Dear colleague,

The heat capacity that you measure near a transition fixes the pattern of the Fisher zeros, the zeros of the partition function at complex temperature. Its exponent sets the power law of their density. The exponent and the ratio of the amplitudes on the two sides set the angle at which the zeros meet the real axis. At a first-order transition the latent heat sets their spacing. I derive these statements from three premises and then put numbers to the ten-state Potts model.

### Conventions

Take a lattice of $N$ sites with finitely many configurations, whose energies are $E_0+n\epsilon$ with $n=0,1,\dots,n_{\max}$. With $\beta=1/k_BT$ and $g_n$ configurations in level $n$, the partition function is

$$Z_N(\beta)=e^{-\beta E_0}\sum_{n}g_n z^n,\qquad z=e^{-\beta\epsilon}.$$

It is an entire function of $\beta$ and, apart from a factor that does not vanish, a polynomial in $z$. For real $\beta$ the sum is positive, so no zero lies on the real axis. The $g_n$ are real, so the zeros come in conjugate pairs and it is enough to follow one half plane.

Let $\beta_c=1/k_BT_c$ be the transition point of the infinite system. I use the reduced variable

$$t=1-\frac{\beta}{\beta_c}=\frac{T-T_c}{T},\qquad t=re^{i(\pi-\phi)}=-re^{-i\phi},\tag{1}$$

where the polar form, with $0\le\phi\le\pi$, covers the upper half plane. Positive real $t$ is the high-temperature side, and **the angle $\phi$ is measured from the $T<T_c$ axis**.

The function to be continued to complex $t$ is $\psi=\lim N^{-1}\ln Z_N=-\beta f$, where $f$ is the free energy per site. On the real axis it gives the energy $U$ and the heat capacity $c$ per site:

$$U=-\frac{d\psi}{d\beta}=\frac{1}{\beta_c}\frac{d\psi}{dt},\qquad \frac{c}{k_B}=\beta^2\frac{d^2\psi}{d\beta^2}=(1-t)^2\frac{d^2\psi}{dt^2}.\tag{2}$$

### From the free energy to the zeros

Define the single-valued function $G_N=N^{-1}\ln|Z_N|$. Near a zero $t_j$ of multiplicity $\mu$, $Z_N$ is $(t-t_j)^\mu$ times an analytic function that does not vanish, and the logarithm of the modulus of that function is harmonic. The function $\ln|t-t_j|$ is harmonic away from $t_j$, and its gradient has flux $2\pi$ through any circle around $t_j$. Hence, with $\nabla^2$ acting on the real and imaginary parts of $t$, and with zeros counted by multiplicity,

$$\frac1N\sum_j\delta^{(2)}(t-t_j)=\frac{1}{2\pi}\nabla^2G_N.\tag{3}$$

**Premise 1.** In a disc about $t=0$, $G_N$ converges in the mean to a function $G$; that is, $\int|G_N-G|\,d^2t\to0$ as $N\to\infty$.

Multiply (3) by a smooth function $h$ that vanishes near and beyond the rim of the disc, and integrate by parts twice. Since $\nabla^2h$ is bounded, Premise 1 lets the limit pass under the integral:

$$\lim_{N\to\infty}\frac1N\sum_jh(t_j)=\frac1{2\pi}\int G\,\nabla^2h\;d^2t.\tag{4}$$

The left side cannot be negative when $h\ge0$. This positivity will determine both the locus and the branch of the impact angle.

**Premise 2.** A single smooth curve $\Gamma$, which leaves $t=0$ with a definite tangent, divides the upper half of the disc into two regions. In the region adjoining the $T>T_c$ axis $G=\operatorname{Re}\psi_+$, and in the other $G=\operatorname{Re}\psi_-$, where $\psi_\pm$ are the analytic continuations of $\psi$ from those two parts of the real axis. Both are continuous up to $\Gamma$, as are their first derivatives for $t\ne0$, and $\psi_+(0)=\psi_-(0)$.

Write $D=\psi_+-\psi_-$. Let $s$ be the arc length along $\Gamma$ from $t=0$, and let $\partial_\perp$ be the derivative along the normal that points from the low-temperature region into the high-temperature one. Take $h$ to vanish outside the upper half disc. In each region $G$ is harmonic, so Green's second identity turns the integral in (4) into boundary terms. The two outward normals are opposite, and the sum is

$$\int G\,\nabla^2h\;d^2t=\int_\Gamma\Big[h\,\partial_\perp\operatorname{Re}D-(\operatorname{Re}D)\,\partial_\perp h\Big]ds.\tag{5}$$

No area term remains, so the limiting density of zeros vanishes off $\Gamma$.

Suppose that $\operatorname{Re}D$ differed from zero on some piece of $\Gamma$. A non-negative $h$ concentrated there can be given an arbitrarily large normal slope of either sign while its values on $\Gamma$ stay fixed. The second term of (5) could then make the whole integral negative, which (4) forbids. The **locus** of the zeros therefore obeys

$$\operatorname{Re}\psi_+(t)=\operatorname{Re}\psi_-(t)\quad\text{on }\Gamma.\tag{6}$$

The first term of (5) now gives the **density** $\lambda$, the number of zeros per site and per unit length of $\Gamma$:

$$\lambda=\frac1{2\pi}\,\partial_\perp\operatorname{Re}D=\frac1{2\pi}\frac{d\operatorname{Im}D}{ds}=\frac1{2\pi}\left|\frac{dD}{dt}\right|.\tag{7}$$

The second form is a Cauchy–Riemann equation, since the normal and the tangent are oriented like the real and imaginary axes. The third follows because $\operatorname{Re}D$ is constant along $\Gamma$ and $\lambda\ge0$. Integrating from $D(0)=0$ gives the number of zeros per site on the arc of length $s$:

$$\mathcal N(s)=\frac{\operatorname{Im}D}{2\pi}\ge0.\tag{8}$$

Thus the two weights $e^{N\psi_\pm}$ have equal modulus on $\Gamma$, and to leading order in $N$ there is one zero for each advance of their relative phase by $2\pi$.

### The impact angle

**Premise 3.** The transition is continuous, with

$$\psi_\pm=\psi_{\rm reg}(t)+A_\pm(\pm t)^{2-\alpha}+o(r^{2-\alpha}),\qquad 0<\alpha<1,\quad A_\pm>0.\tag{9}$$

Here $\psi_{\rm reg}$ is analytic at $t=0$ and common to both sides, and each power is positive on its own half of the real axis. The expansion holds uniformly in each region and may be differentiated twice.

By (2), the leading heat capacity is $c/k_B\simeq(2-\alpha)(1-\alpha)A_\pm|t|^{-\alpha}$. So $A_-/A_+$ is the ratio of the amplitudes that you measure below and above $T_c$.

Put $p=2-\alpha$. Continued from the positive axis, $t$ has the argument $\pi-\phi$. Continued from the negative axis, $-t$ has the argument $-\phi$. The regular part cancels in the difference, which leaves

$$D\simeq r^p\left[A_+e^{ip(\pi-\phi)}-A_-e^{-ip\phi}\right].\tag{10}$$

Insert this in (6), divide by $r^p$ and let $r\to0$ along $\Gamma$. From here on $\phi$ denotes the limiting direction of $\Gamma$, the impact angle, and it satisfies

$$A_+\cos[p(\pi-\phi)]=A_-\cos p\phi.$$

Because $p\pi=2\pi-\pi\alpha$, the cosine on the left equals $\cos\pi\alpha\,\cos p\phi-\sin\pi\alpha\,\sin p\phi$. The factor $\cos p\phi$ cannot vanish, for the equation would then require $\sin\pi\alpha=0$. Dividing by it gives

$$\boxed{\;\tan[(2-\alpha)\phi]=\frac{\cos\pi\alpha-A_-/A_+}{\sin\pi\alpha}\;}\tag{11}$$

The tangent fixes $p\phi$ up to a multiple of $\pi$. To select the branch, define a modulus $B$ and a phase $\gamma$ by

$$Be^{i\gamma}=A_--A_+e^{-i\pi\alpha},\qquad B=\sqrt{A_+^2+A_-^2-2A_+A_-\cos\pi\alpha}.\tag{12}$$

This is the sum of a positive number and a number of argument $\pi-\pi\alpha$, so $0<\gamma<\pi-\pi\alpha$. Equation (10) becomes

$$D\simeq-Br^pe^{i(\gamma-p\phi)}=Br^p\left[-\cos(p\phi-\gamma)+i\sin(p\phi-\gamma)\right].\tag{13}$$

For $0\le\phi\le\pi$ the angle $p\phi-\gamma$ lies between $-\pi$ and $2\pi$. In that range the cosine vanishes at $-\pi/2$, $\pi/2$ and $3\pi/2$. By (8) the sine must not be negative, which leaves $\pi/2$. Since $ds\simeq dr$ near the origin, (7) and (8) give

$$\boxed{\;\phi=\frac{\gamma+\pi/2}{p},\qquad \mathcal N\simeq\frac{B}{2\pi}r^{p},\qquad \lambda\simeq\frac{pB}{2\pi}r^{p-1}\;}\tag{14}$$

With $p-1=1-\alpha$, the density vanishes as $|t|^{1-\alpha}$ on approach to the real axis.

For equal amplitudes, (12) gives $\gamma=(\pi-\pi\alpha)/2$, and then $\phi=\pi/2$ whatever the value of $\alpha$. Raising $A_-/A_+$ lowers $\gamma$ and with it $\phi$, so the line leans toward the side with the larger heat capacity. A change of variable that is analytic at $t=0$ with a nonzero derivative preserves angles. You will therefore find the same $\phi$ in the planes of $T$, $\beta$ and $z$, provided you measure it from the image of the $T<T_c$ axis.

All three curves of $\phi$ against $A_-/A_+$, drawn from (12) and (14) for $\alpha=1/10$, $1/3$ and $2/3$, cross at $\phi=\pi/2$, where the amplitudes are equal. The smaller $\alpha$ is, the further a given inequality of the amplitudes tilts the line of zeros. The tilt is bounded, for $\phi$ levels off at $\pi/2p$ when $A_-\gg A_+$ and at $\pi-\pi/2p$ when $A_-\ll A_+$.

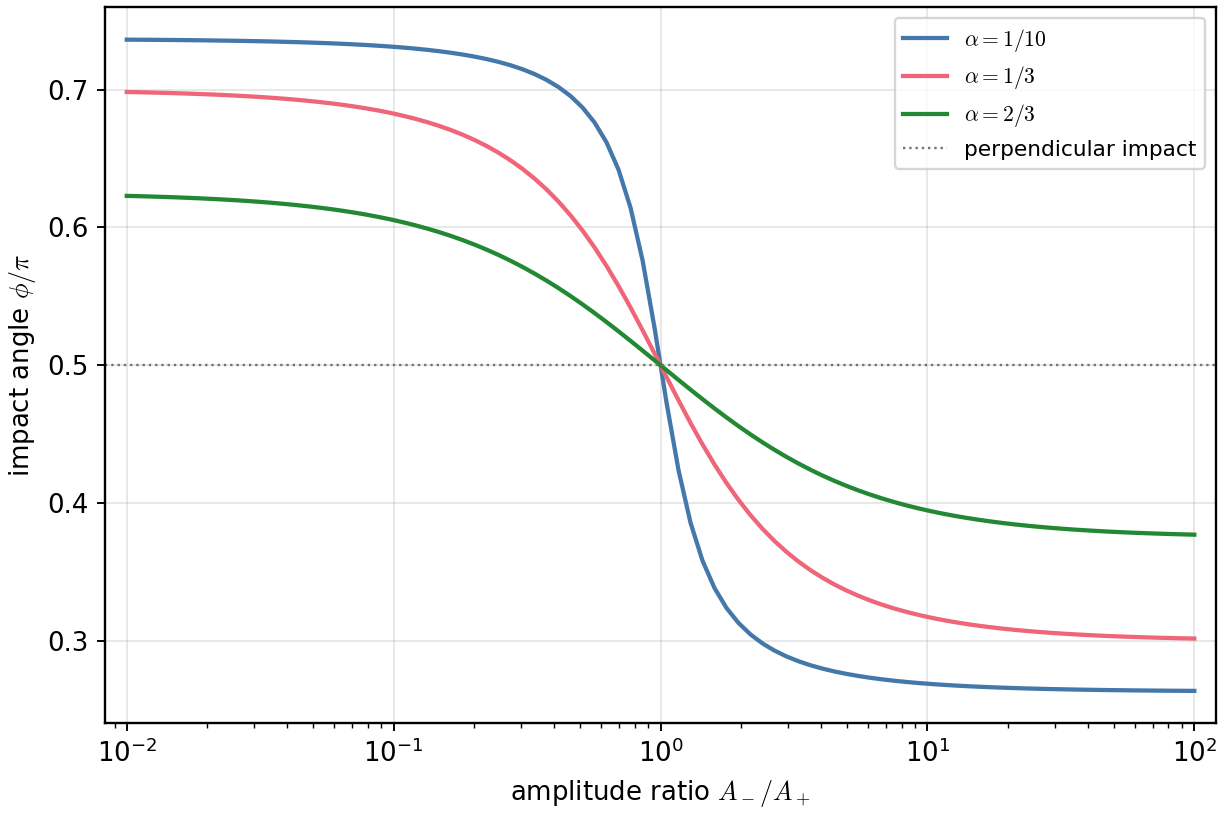

### From the zeros back to the heat capacity

Each zero contributes $N^{-1}\ln(t-t_j)$ to $N^{-1}\ln Z_N$, and hence $-N^{-1}(t-t_j)^{-2}$ to its second derivative. Place zeros with the density (14) on the whole ray $-re^{-i\phi}$ and on its mirror image. For real $t$ their contribution is

$$\frac{d^2\psi}{dt^2}=-\frac{pB}{\pi}\operatorname{Re}\int_0^\infty\frac{r^{1-\alpha}\,dr}{(t+re^{-i\phi})^2}=-\frac{pB}{\pi}\operatorname{Re}\left[e^{2i\phi}\int_0^\infty\frac{r^{1-\alpha}\,dr}{(r+a)^2}\right],$$

with $a=te^{i\phi}$. For $0<\alpha<1$ and $|\arg a|<\pi$, the last integral is Euler's beta integral and equals $\pi(1-\alpha)a^{-\alpha}/\sin\pi\alpha$. The argument of $a$ is $\phi$ for $t>0$ and $\phi-\pi$ for $t<0$. The result has the form $p(p-1)A_\pm|t|^{-\alpha}$, with

$$A_+=-\frac{B\cos p\phi}{\sin\pi\alpha},\qquad A_-=-\frac{B\cos(p\phi+\pi\alpha)}{\sin\pi\alpha}.$$

With $p\phi=\gamma+\pi/2$, these read $B\sin\gamma=A_+\sin\pi\alpha$ and $B\sin(\gamma+\pi\alpha)=A_-\sin\pi\alpha$. They are the imaginary parts of (12) and of (12) multiplied by $e^{i\pi\alpha}$. The line of zeros thus reproduces the leading singularity of the heat capacity on both sides, with the amplitudes from which we started.

### Logarithmic and first-order transitions

The step from (13) to (14) holds for $B>0$, $0\le\gamma<\pi$ and $1\le p\le2$, provided $\gamma+\pi/2<p\pi$, so that (14) gives $\phi<\pi$. It therefore applies when either of the following two expansions replaces (9) in Premise 3.

For a logarithmic heat capacity, $c/k_B\simeq-2A\ln|t|$ with $A>0$, take

$$\psi_\pm=\psi_{\rm reg}-At^2\ln(\pm t)+C_\pm t^2+o(r^2),$$

with real constants $C_\pm$. In the upper half plane $\ln(-t)=\ln t-i\pi$ and $t^2=r^2e^{-2i\phi}$, so

$$D\simeq-(C_--C_++i\pi A)\,r^2e^{-2i\phi}.$$

This is (13) with $p=2$ and $Be^{i\gamma}=C_--C_++i\pi A$. When $C_+=C_-$, we have $\gamma=\pi/2$ and $B=\pi A$, and (14) gives

$$\phi=\frac\pi2,\qquad\lambda\simeq Ar.\tag{15}$$

For a first-order transition, let the energy per site jump from $U_-$ to $U_+$ on heating, with latent heat $\ell=U_+-U_->0$ per site. By (2),

$$\psi_\pm=\psi(0)+\beta_cU_\pm t+o(r),\qquad D\simeq\beta_c\ell\,t=-\beta_c\ell\,re^{-i\phi}.$$

This is (13) with $p=1$, $\gamma=0$ and $B=\beta_c\ell$. The zeros meet the real axis at $\phi=\pi/2$, with the nonzero density $\lambda=\beta_c\ell/2\pi$. Since $|d\beta|=\beta_c|dt|$, a system of $N$ sites has $N\ell/2\pi$ zeros per unit length in the $\beta$ plane, and their mean spacing is

$$\boxed{\;\Delta\beta=\frac{2\pi}{N\ell}\;}\tag{16}$$

### The square Ising lattice

Take spins $\sigma=\pm1$ on a square lattice, with energy $-J\sigma\sigma'$ on each nearest-neighbour bond and the same $J>0$ in both directions. Put $K=\beta J$ and $S=\sinh2K$. Choose $M$ rows and $2P$ columns, so that $N=2MP$, with each row closed into a ring. Let a fixed row of up spins adjoin one edge and a fixed row of alternating spins adjoin the other. For these boundary conditions the Brascamp–Kunz form of Onsager's solution is

$$Z_N=2^N\prod_{j=1}^{P}\prod_{l=1}^{M}\left[1+S^2-S(\cos\xi_j+\cos\eta_l)\right],$$

$$\xi_j=\frac{(2j-1)\pi}{2P},\qquad\eta_l=\frac{l\pi}{M+1}.$$

The sum of the two cosines lies between $-2$ and $2$, so it can be written as $2\cos\chi$ with $0<\chi<\pi$. Each factor is then $(S-e^{i\chi})(S-e^{-i\chi})$, and every zero satisfies

$$|\sinh2K|=1.\tag{17}$$

As $M$ and $P$ grow, the $N/2$ pairs $(\xi_j,\eta_l)$ fill the square $(0,\pi)^2$ uniformly, and the zeros fill the unit circle in $S$.

In the variable $v=\tanh K$ we have $S=2v/(1-v^2)$, so (17) says $|1-v^2|^2-4|v|^2=0$. Using $\operatorname{Re}v^2=2(\operatorname{Re}v)^2-|v|^2$, we can factorise the left side:

$$|1-v^2|^2-4|v|^2=(|v|^2-1)^2-4(\operatorname{Re}v)^2=\left(|v-1|^2-2\right)\left(|v+1|^2-2\right).$$

The locus therefore consists of two circles,

$$\boxed{\;\tanh K=\pm1+\sqrt2\,e^{i\theta},\qquad0\le\theta<2\pi\;}\tag{18}$$

Positive temperatures correspond to $0<v<1$. The circle centred at $-1$ crosses this interval at $v_c=\sqrt2-1$, where $\sinh2K_c=1$. Its centre is on the real axis, so it crosses at $\phi=\pi/2$.

The density follows by counting. Near $S=1$, the relation $2\cos\chi=\cos\xi+\cos\eta$ reduces to $\xi^2+\eta^2\simeq2\chi^2$. The zeros with angles up to $\chi$ thus come from a quarter disc of area $\pi\chi^2/2$, which is the fraction $\chi^2/2\pi$ of the square. Each of the $N/2$ factors supplies one zero to each half plane, so $\mathcal N\simeq\chi^2/4\pi$. At the transition $|dS/dt|=2K_c\cosh2K_c=2\sqrt2K_c$, which gives $\chi\simeq2\sqrt2K_cr$ and

$$\mathcal N\simeq\frac{2K_c^2}{\pi}r^2,\qquad\lambda\simeq\frac{4K_c^2}{\pi}r.$$

The angle and the density are those of (15) with $A=4K_c^2/\pi$. They correspond to the heat capacity $c/k_B\simeq-(8K_c^2/\pi)\ln|t|$.

### Individual zeros at a first-order transition

To place individual zeros I add an assumption about the finite system. On a periodic lattice, let $q$ ordered phases related by symmetry coexist with one disordered phase. Assume that each of these phases has the same weight at $\beta_c$, and that each keeps its energy per site, $U_-$ or $U_+$, near $\beta_c$. This two-phase model has

$$Z_N=e^{N\psi_c}\left[q\,e^{-NU_-(\beta-\beta_c)}+e^{-NU_+(\beta-\beta_c)}\right],$$

where $\psi_c$ is the value of $\psi$ at the transition. With $\bar U=(U_++U_-)/2$, taking out the geometric mean of the two terms gives

$$Z_N=2\sqrt q\;e^{N\psi_c-N\bar U(\beta-\beta_c)}\cosh\frac{N\ell(\beta-\beta_*)}{2},\qquad\beta_*=\beta_c-\frac{\ln q}{N\ell}.\tag{19}$$

The prefactor does not vanish, and the hyperbolic cosine vanishes when its argument is an odd multiple of $i\pi/2$. The zeros are therefore

$$\beta_m=\beta_*+\frac{i\pi(2m+1)}{N\ell},\qquad m=0,\pm1,\pm2,\dots\tag{20}$$

They lie on a line perpendicular to the real axis and have the spacing (16). The nearest pair is half a spacing from the axis. The multiplicity $q$ displaces the line toward high temperature by an amount proportional to $1/N$ and does not enter the spacing.

For real $\beta$, two derivatives of the logarithm of (19) give the variance of the total energy, which you obtain from the heat capacity as $Nc/k_B\beta^2$:

$$\frac{d^2\ln Z_N}{d\beta^2}=\frac{(N\ell/2)^2}{\cosh^2[N\ell(\beta-\beta_*)/2]}.\tag{21}$$

This peak is centred at $\beta_*$, where $c/k_B=\beta_*^2N\ell^2/4$. It falls to half its height where the hyperbolic cosine equals $\sqrt2$, that is, where its argument is $\pm\ln(1+\sqrt2)$. Its full width at half height is therefore

$$w=\frac{4\ln(1+\sqrt2)}{N\ell}=\frac{2\ln(1+\sqrt2)}{\pi}\,\Delta\beta.\tag{22}$$

In this model the position of the peak gives you the real part of the zeros, and its width gives you their spacing.

### Numbers for the ten-state Potts model

In the Potts model each site of a square lattice takes one of $q$ states. A nearest-neighbour bond has energy $-J$ when its two states agree and zero otherwise. For $q>4$, Baxter's solution gives a first-order transition with

$$\beta_cJ=\ln(1+\sqrt q),\qquad\ell=2J\left(1+\frac1{\sqrt q}\right)\tanh\frac\Theta2\prod_{n=1}^\infty\tanh^2n\Theta,$$

where $2\cosh\Theta=\sqrt q$. For $q$ = 10, these formulas give $\Theta$ = 1.0317, $\beta_cJ$ = 1.42606 and $\ell/J$ = 0.6960.

Take a periodic square of side 64 sites, so that $N$ = 4096, and describe it by the assumed two-phase form (19). The finite-size numbers that follow belong to that model. Equation (16) gives the spacing $J\Delta\beta$ = 0.00220, and the line of zeros is displaced by $J(\beta_c-\beta_*)$ = 8.08 × 10⁻⁴. By (20), the first three zeros above the real $\beta$ axis are these:

| $m$ | $\operatorname{Re}\beta_mJ$ | $\operatorname{Im}\beta_mJ$ |
|---|---|---|
| 0 | 1.42525 | 0.00110 |
| 1 | 1.42525 | 0.00331 |
| 2 | 1.42525 | 0.00551 |

To express this in kelvin, assume a coupling $J$ = 10 meV. The model then has $T_c$ = 81.37 K and a latent heat of 6.96 meV per site. You would find the centre of the peak (21) at 0.0461 K above $T_c$, with $c/k_B$ = 1010 there, and its half-height points 0.0706 K apart. In inverse temperature that width is $Jw$ = 0.00124, and dividing it by the factor $2\ln(1+\sqrt2)/\pi$ = 0.561 of (22) returns the spacing of the zeros, $J\Delta\beta$ = 0.00220.